## Problem

A hard breakdown spot crosses a SiO₂ film 2 nm thick. It is modelled as one spin-degenerate, one-dimensional subband that joins two electron reservoirs, the source and the drain. The premises are:

- The subband edge $E_0$ lies an assumed $D =$ 0.1 eV below the equilibrium Fermi level $E_F$.
- The edge is sharp: the transmission is $T(E)=1$ for $E>E_0$ and $T(E)=0$ for $E<E_0$.
- Of the voltage $V$ across the spot, an assumed fraction $b =$ 0.5 raises the source level and the fraction $1-b$ lowers the drain level. Both $E_0$ and $b$ stay fixed as $V$ changes.
- Each reservoir is in equilibrium at its own level and has states at every energy above $E_0$.

Here $e>0$ is the elementary charge. Positive $V$ drives electrons from source to drain, and the current $I$ is then counted positive.

Find:

1. the differential conductance $dI/dV$ for $V>0$ in the zero-temperature limit, and the bias at which it changes;
2. $I$, $dI/dV$ and $I/V$ at 0.1 V and at 0.3 V in that limit;
3. $dI/dV$ at 10 K and at 300 K;
4. the plateaus for reversed polarity.

## Solution, with comments line by line

**"A fraction $b$ raises the source level."** The two levels are

$$\mu_S=E_F+b\,eV,\qquad \mu_D=E_F-(1-b)\,eV .$$

Their difference is $eV$ for every $b$. The fraction therefore leaves the width of the bias window unchanged and sets its position relative to the edge:

$$\mu_S-E_0=D+b\,eV,\qquad \mu_D-E_0=D-(1-b)\,eV .$$

**"Each subband carries $2e/h$ per unit energy."** States that move from source to drain have density $2\,dk/2\pi$ per unit length, with a factor of two for spin, and velocity $v=\hbar^{-1}dE/dk$. Their contribution to the current is

$$e\int v f_S\,\frac{2\,dk}{2\pi}=\frac{2e}{h}\int f_S\,dE .$$

The velocity cancels the one-dimensional density of states, so the effective mass drops out. The drain sends the same expression the other way, with $f_D$ in place of $f_S$.

**"The edge is sharp."** The transmission cuts both integrals off at $E_0$:

$$I=\frac{2e}{h}\int_{E_0}^{\infty}(f_S-f_D)\,dE .$$

The film thickness could enter this expression through $T(E)$. Since the premise fixes $T(E)$ as a step, the thickness does not appear in the result.

**"The bias window sets the current."** In the zero-temperature limit $f_S-f_D$ equals 1 between $\mu_D$ and $\mu_S$ and vanishes elsewhere. The lower limit of the integral is the higher of $\mu_D$ and $E_0$. For $V>0$ this gives

$$I=\begin{cases}\dfrac{2e^2}{h}\,V, & (1-b)\,eV<D,\\ \dfrac{2e^2}{h}\left(bV+\dfrac{D}{e}\right), & (1-b)\,eV>D.\end{cases}$$

Differentiation at fixed $b$ and $D$ gives the two plateaus:

$$\frac{dI}{dV}=\frac{2e^2}{h}\quad\text{below},\qquad \frac{dI}{dV}=b\,\frac{2e^2}{h}\quad\text{above}.$$

With $2e^2/h =$ 77.48 µS, the lower-bias plateau is 77.5 µS and the higher-bias plateau is 38.7 µS.

**"The step comes when the drain level meets the edge."** The condition $\mu_D=E_0$ gives, for $b<1$,

$$V_c=\frac{D}{(1-b)\,e},$$

which is 0.200 V here. The threshold exceeds $D/e$ because the drain level takes up a part of the voltage, not the whole.

**"A fraction survives above the step."** A small increase $dV$ raises $\mu_S$ by $b\,e\,dV$ and lowers $\mu_D$ by $(1-b)\,e\,dV$. Below $V_c$ both shifts open transmitting energies, and the shares add to 1. Above $V_c$ the drain shift opens energies beneath the edge, where $T(E)=0$. The source share $b$ remains.

**"The slope drops, but the current does not."** At $V_c$ both branches give $I=(2e^2/h)V_c$, so the current is continuous and its slope jumps. The ratio $I/V$ above the step is

$$\frac{I}{V}=\frac{2e^2}{h}\left(b+\frac{D}{eV}\right),$$

which falls smoothly towards $b\,(2e^2/h)$ as $V$ grows within the model. The upper-bias plateau belongs to $dI/dV$.

| $V$ (V) | $I$ (µA) | $dI/dV$ (µS) | $I/V$ (µS) |
|---|---|---|---|
| 0.1 | 7.75 | 77.5 | 77.5 |
| 0.3 | 19.4 | 38.7 | 64.6 |

**"Temperature rounds the step."** For a Fermi function with level $\mu$,

$$\int_{E_0}^{\infty} f\,dE=k_BT\,\ln\!\left(1+e^{(\mu-E_0)/k_BT}\right).$$

Insert both levels and differentiate with respect to $V$. With $F(x)=1/(1+e^{-x/k_BT})$,

$$\frac{dI}{dV}=\frac{2e^2}{h}\Big[b\,F(D+b\,eV)+(1-b)\,F\big(D-(1-b)\,eV\big)\Big].$$

The first term is the source share and the second is the drain share. As $T\to0$, $F$ tends to 1 for a positive argument and to 0 for a negative one, which restores the two plateaus.

| $V$ (V) | $dI/dV$ at 10 K (µS) | $dI/dV$ at 300 K (µS) |
|---|---|---|
| 0.1 | 77.5 | 72.5 |
| 0.3 | 38.7 | 43.6 |

The drain factor $F$ falls from nine tenths to one tenth while its argument changes by $2k_BT\ln 9$. The corresponding bias interval is

$$\Delta V=\frac{2k_BT\ln 9}{(1-b)\,e}.$$

It is 0.00757 V at 10 K and 0.227 V at 300 K. At the higher temperature the step is thus wider than the whole bias range from zero to $V_c$.

The sharp drop between the two plateaus at 10 K becomes a gradual decline at 300 K, still centred on $V_c$. The curves give $dI/dV$ against positive bias with $D=$ 0.1 eV and $b=$ 0.5 held fixed, and the vertical line marks $V_c$.

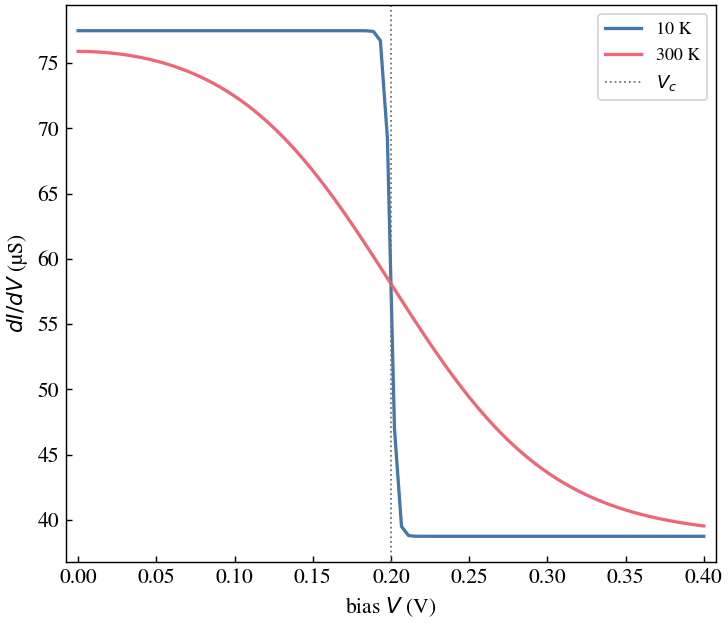

**"Reversed polarity exchanges the shares."** For $V<0$ the source level is lowered by $b\,e|V|$ and the drain level is raised by $(1-b)\,e|V|$. For $0<b<1$ and $T\to0$, the same argument puts the step at

$$|V|=\frac{D}{b\,e},$$

and the slope beyond it is $(1-b)\,2e^2/h$. The two outer plateaus, one from each polarity, therefore add up to $2e^2/h$. With the assumed $b$, the reversed step lies at 0.200 V in magnitude and the outer plateau is 38.7 µS, the same values as for positive bias. An unequal split, $b\neq 1/2$, makes the curve asymmetric.

**Answer.** In the zero-temperature limit, $dI/dV$ is 77.5 µS for positive bias below 0.200 V and 38.7 µS above it. These are results of the model with the assumed $D$ and $b$.